# Appendix: Limits and scaling of the body-to-gate transconductance ratio above a ground plane

## 1. Premises and the ratio

Consider an n-channel MOSFET whose semiconductor has no fixed charge from the oxide interface down to depth $d$, and a uniform density $N$ of ionised acceptors below it. The doped region, called the ground plane, extends beyond the depletion edge at depth $w>d$. The depletion edge is abrupt, and the inversion charge is a sheet at the interface.

Charges $Q_{dep}$ and $Q_i$ are magnitudes per area. The oxide has thickness $t_{ox}$, permittivity $\varepsilon_{ox}$ and capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$; the semiconductor has permittivity $\varepsilon_s$. In strong inversion the surface potential at the source, measured from the neutral body, is

$$\psi=\phi_0+V_{SB},\qquad V_{SB}\ge 0,$$

with $\phi_0>0$ held constant, also when $N$ is varied. The flat-band voltage $V_{FB}$ does not depend on bias.

The field is constant in the undoped layer and falls linearly to zero in the depleted part of the ground plane. Integrating it gives

$$Q_{dep}=qN(w-d),\qquad \psi=\frac{qN}{2\varepsilon_s}\,(w^2-d^2).$$

A small increase $dw$ therefore adds the charge $qN\,dw$ and the potential $qNw\,dw/\varepsilon_s$, so that $C_{dep}=dQ_{dep}/d\psi=\varepsilon_s/w$. The threshold voltage referred to the source is $V_T=V_{FB}+\phi_0+Q_{dep}(\psi)/C_{ox}$, and its slope is

$$m\equiv\frac{dV_T}{dV_{SB}}=\frac{C_{dep}}{C_{ox}}=\frac{\varepsilon_s t_{ox}}{\varepsilon_{ox}w}.$$

Solving for $w$ introduces the voltage $V_d$ and the body coefficient $\gamma$:

$$V_d=\frac{qNd^2}{2\varepsilon_s},\qquad \gamma=\frac{\sqrt{2\varepsilon_s qN}}{C_{ox}},\qquad m=\frac{\gamma}{2\sqrt{\phi_0+V_{SB}+V_d}}.$$

The undoped layer thus acts in $m$ like an additional back bias $V_d$. Setting $d=0$ recovers the uniformly doped form $\gamma/(2\sqrt{\phi_0+V_{SB}})$.

The transconductances are $g_m=\partial I_D/\partial V_{GS}$ and $g_{mb}=\partial I_D/\partial V_{BS}$, each with the other terminal voltages fixed relative to the source. If $I_D$ depends on $V_{GS}$ and $V_{SB}$ through $V_{GS}-V_T(V_{SB})$ at fixed $V_{DS}$, the chain rule gives $g_{mb}/g_m=m$. Section 5 shows that this is the limit of small $V_{DS}$, and that it also follows from a linearised body charge.

## 2. Dimensional analysis

The slope $m$ is determined by $C_{ox}$, $\varepsilon_s$, $d$, $qN$ and $\psi$. These five quantities contain three independent dimensions (charge, length and voltage), which leaves two dimensionless groups. Take

$$a=\frac{\varepsilon_s t_{ox}}{\varepsilon_{ox}d},\qquad u=\frac{\psi}{V_d}=\frac{2\varepsilon_s\psi}{qNd^2}.$$

Since $Q_{dep}(\psi)$ does not contain $C_{ox}$, $m$ is proportional to $1/C_{ox}$ and must have the form $m=aF(u)$. The electrostatics of Section 1 supplies the function:

$$m=\frac{a}{\sqrt{1+u}},\qquad w=d\sqrt{1+u}.$$

Here $a$ is a ratio of two plate capacitances, and $u$ compares the available surface potential with $V_d$.

## 3. The two regimes and their crossovers

**Ground-plane regime, $u\ll1$.** Expansion about $u=0$ gives

$$m=a\left(1-\frac u2+O(u^2)\right).$$

The depletion edge is pinned near $d$, and the leading term contains neither doping nor bias. The second derivative of $(1+u)^{-1/2}$ is positive and at most $3/4$ for $u\ge0$. By Taylor's theorem, the first-order form therefore lies below $m$ by at most $3au^2/8$.

**Thick-depletion regime, $u\gg1$.** Expansion in $1/u$ gives

$$m=\frac{a}{\sqrt u}\left(1-\frac1{2u}+O(u^{-2})\right)=\frac{\gamma}{2\sqrt\psi}\left(1-\frac{V_d}{2\psi}+\dots\right).$$

The leading term is that of a uniformly doped body, and the undoped layer enters through the correction.

**Crossover.** The leading terms $a$ and $a/\sqrt u$ meet at $u=1$. There $\psi=V_d$, $w=\sqrt2\,d$ and $m=a/\sqrt2$. Rewriting $u$ in terms of one parameter at a time gives the following table, with $m_\infty=\gamma/(2\sqrt\psi)$.

| Varied | Small value | Large value | Crossover |
|---|---|---|---|
| $d$ | $m_\infty(1-d^2/2d_*^2)$ | $a(1-d_*^2/2d^2)$ | $d_*=\sqrt{2\varepsilon_s\psi/(qN)}$ |
| $N$ | $m_\infty(1-N/2N_*)$ | $a(1-N_*/2N)$ | $N_*=2\varepsilon_s\psi/(qd^2)$ |
| $\psi$ | $a(1-\psi/2V_d)$ | $m_\infty(1-V_d/2\psi)$ | $\psi_*=V_d$ |
| $\varepsilon_s$ | $a(1-\varepsilon_s/2\varepsilon_*)$ | $m_\infty(1-\varepsilon_*/2\varepsilon_s)$ | $\varepsilon_*=qNd^2/(2\psi)$ |

The back bias has a second crossover, because $\psi$ does not vanish at $V_{SB}=0$. Let $P_0=\phi_0+V_d$ and let $m_0$ be the ratio at zero back bias. Then

$$m=\frac{m_0}{\sqrt{1+V_{SB}/P_0}}\simeq
\begin{cases}
m_0\,(1-V_{SB}/2P_0), & V_{SB}\ll P_0,\\[2pt]
\dfrac{\gamma}{2\sqrt{V_{SB}}}\left(1-\dfrac{P_0}{2V_{SB}}\right), & V_{SB}\gg P_0.
\end{cases}$$

The leading terms meet at $V_{SB}=P_0$. The condition $u=1$ is met earlier, at $V_{SB}=V_d-\phi_0$, if this voltage is positive. Since $\phi_0$ and $V_{SB}$ enter as a sum, the same expansion holds for $\phi_0$ at fixed $V_{SB}$, with crossover at $V_{SB}+V_d$.

The oxide parameters enter $m$ as the pure power $t_{ox}/\varepsilon_{ox}$. A crossover appears in the body's share of the total, $g_{mb}/(g_m+g_{mb})=m/(1+m)$. This share is $m(1-m+\dots)$ for a thin oxide and $1-1/m+\dots$ for a thick one. Gate and body have equal transconductance at $t_{ox}=\varepsilon_{ox}w/\varepsilon_s$.

## 4. Local exponents and scaling

Between the limits, logarithmic derivatives give the local power laws:

$$\frac{\partial\ln m}{\partial\ln d}=-\frac1{1+u},\qquad
\frac{\partial\ln m}{\partial\ln N}=\frac{u}{2(1+u)},\qquad
\frac{\partial\ln m}{\partial\ln\varepsilon_s}=\frac{2+u}{2(1+u)}.$$

The exponent for $\psi$ is the negative of that for $N$. The exponents for $d$ and $N$ have equal magnitude at $u=2$; below this value the layer thickness has the stronger influence.

Now divide $d$ and $t_{ox}$ by a factor $\kappa>1$ at fixed permittivities. The group $a$ is unchanged. Three choices follow:

- With $N\to\kappa N$ and $\psi\to\psi/\kappa$, $u$ is unchanged and $m$ is invariant.
- With $N\to\kappa N$ and fixed $\psi$, $u\to\kappa u$ and $m$ falls to $a/\sqrt{1+\kappa u}$.
- With $N\to\kappa^2N$ and fixed $\psi$, $u$ is unchanged and $m$ is again invariant.

A surface potential that does not scale thus requires a ground-plane doping that grows as the square of the length factor.

## 5. Finite drain bias and the capacitance ratio

Take a gradual channel with constant mobility $\mu$, drift current, width $W$, length $L$ and $Q_i>0$ everywhere. Let $V$ be the channel potential relative to the source. Then

$$I_D=\mu\frac WL\int_0^{V_{DS}}\left[C_{ox}(V_{GS}-V_{FB}-\phi_0-V)-Q_{dep}(\psi+V)\right]dV.$$

Differentiation gives $g_{mb}/g_m$ as the average of $C_{dep}/C_{ox}$ over the channel potential. With $P=\psi+V_d$,

$$\frac{g_{mb}}{g_m}=\frac{2m}{1+\sqrt{1+V_{DS}/P}}
= m\left(1-\frac{V_{DS}}{4P}+\dots\right).$$

For $V_{DS}\gg P$, with the channel still inverted up to the drain, the ratio becomes $2m\sqrt{P/V_{DS}}\,(1-\sqrt{P/V_{DS}}+\dots)$. The leading terms meet at $V_{DS}=4P$.

For the intrinsic quasi-static capacitances, define $C_{gs}=-\partial Q_G/\partial V_S$ and $C_{bs}=-\partial Q_B/\partial V_S$, with total gate and body charges and the other terminal potentials fixed. Let $s$ be the position along the channel divided by $L$, and $\psi_s(s)$ the local surface potential relative to the body. Then

$$\frac{C_{bs}}{C_{gs}}=\frac{\int_0^1 C_{dep}(\psi_s)\,(\partial\psi_s/\partial V_S)\,ds}{C_{ox}\int_0^1(\partial\psi_s/\partial V_S)\,ds}.$$

As $V_{DS}\to0$ at fixed inversion charge, $C_{dep}$ becomes uniform and the ratio tends to $m$. For the first correction, $\psi_s=\psi+V_{DS}s$ and the weight is $1-s$ to the order needed. The weighted mean of $s$ is $1/3$, while $C_{dep}$ falls by the fraction $V_{DS}s/(2P)$. Hence

$$\frac{C_{bs}}{C_{gs}}=m\left(1-\frac{V_{DS}}{6P}+\dots\right).$$

The two ratios share their limit but differ in the first correction. If the body charge is linearised in $V$ about the source, with its slope $C_{dep}$ held fixed during differentiation, both averages reduce to $m$ at finite $V_{DS}$ as well.

## 6. Numbers for the retrograde profile

The undoped layer is 30 nm thick. The remaining parameters are assumed and define a model device: relative permittivities of 11.7 for the semiconductor and 3.9 for the oxide, $t_{ox}$ = 2 nm, $N$ = 5 × 10¹⁸ cm⁻³ and $\phi_0$ = 0.9 V.

These give $V_d$ = 3.48 V and $a$ = 0.200. The dependence on back bias is:

| $V_{SB}$ (V) | $u$ | $w$ (nm) | $m$ | $a(1-u/2)$ | $\gamma/(2\sqrt\psi)$ |
|---|---|---|---|---|---|
| 0 | 0.259 | 33.7 | 0.178 | 0.174 | 0.393 |
| 1 | 0.546 | 37.3 | 0.161 | 0.145 | 0.271 |
| 3 | 1.12 | 43.7 | 0.137 | 0.0879 | 0.189 |

At zero back bias the model device is on the ground-plane side of the crossover; at 3 V it is on the other side. The condition $u=1$ is reached at $V_{SB}$ = 2.58 V, and the back-bias asymptotes meet at $P_0$ = 4.38 V. Integrating $m$ from zero to 1 V of back bias gives a threshold shift

$$\Delta V_T=2aV_d\left(\sqrt{1+u_1}-\sqrt{1+u_0}\right),$$

where $u_0$ and $u_1$ are the values of $u$ at the two ends. The shift is 169 mV.

At $V_{SB}=0$ the other crossovers are $d_*$ = 15.3 nm, $N_*$ = 1.29 × 10¹⁸ cm⁻³ and $\varepsilon_*/\varepsilon_0$ = 45.2. Equal gate and body transconductance would require an oxide of 11.2 nm. The local exponents are −0.795 for $d$ and 0.103 for $N$, so a given small relative change in layer thickness alters $m$ more than the same relative change in doping.

The full ratio $m$ is compared with its two limits, $a$ and $\gamma/(2\sqrt\psi)$, as a function of the ground-plane doping $N$, with $V_{SB}=0$, $\phi_0$ = 0.9 V, $d$ = 30 nm, $t_{ox}$ = 2 nm and the permittivities held fixed. It follows the uniform-body limit at low doping and levels off towards $a$ at high doping. The two limits meet at $N_*$, where $m$ lies below both by a factor $\sqrt2$.

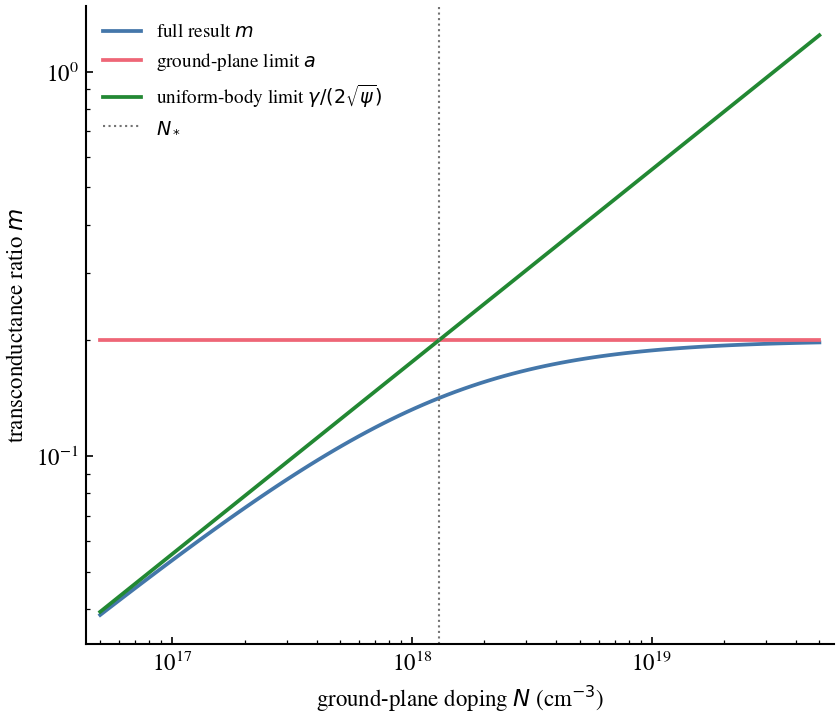

Varying the doping at fixed $\phi_0$ and $V_{SB}=0$ displays both regimes:

| $N$ (cm⁻³) | $u$ | $m$ | First-order form | Value |
|---|---|---|---|---|
| 2 × 10¹⁷ | 6.47 | 0.0732 | $(a/\sqrt u)(1-1/2u)$ | 0.0726 |
| 5 × 10¹⁹ | 0.0259 | 0.197 | $a(1-u/2)$ | 0.197 |

For $\kappa=2$, $N\to2N$ and fixed $\psi=\phi_0$, the ratio falls from 0.178 to 0.162; with $N\to4N$ it stays at 0.178.

At $V_{DS}$ = 0.1 V and $V_{SB}=0$, the first-order terms lower $g_{mb}/g_m$ by 0.571 percent and $C_{bs}/C_{gs}$ by 0.381 percent relative to $m$.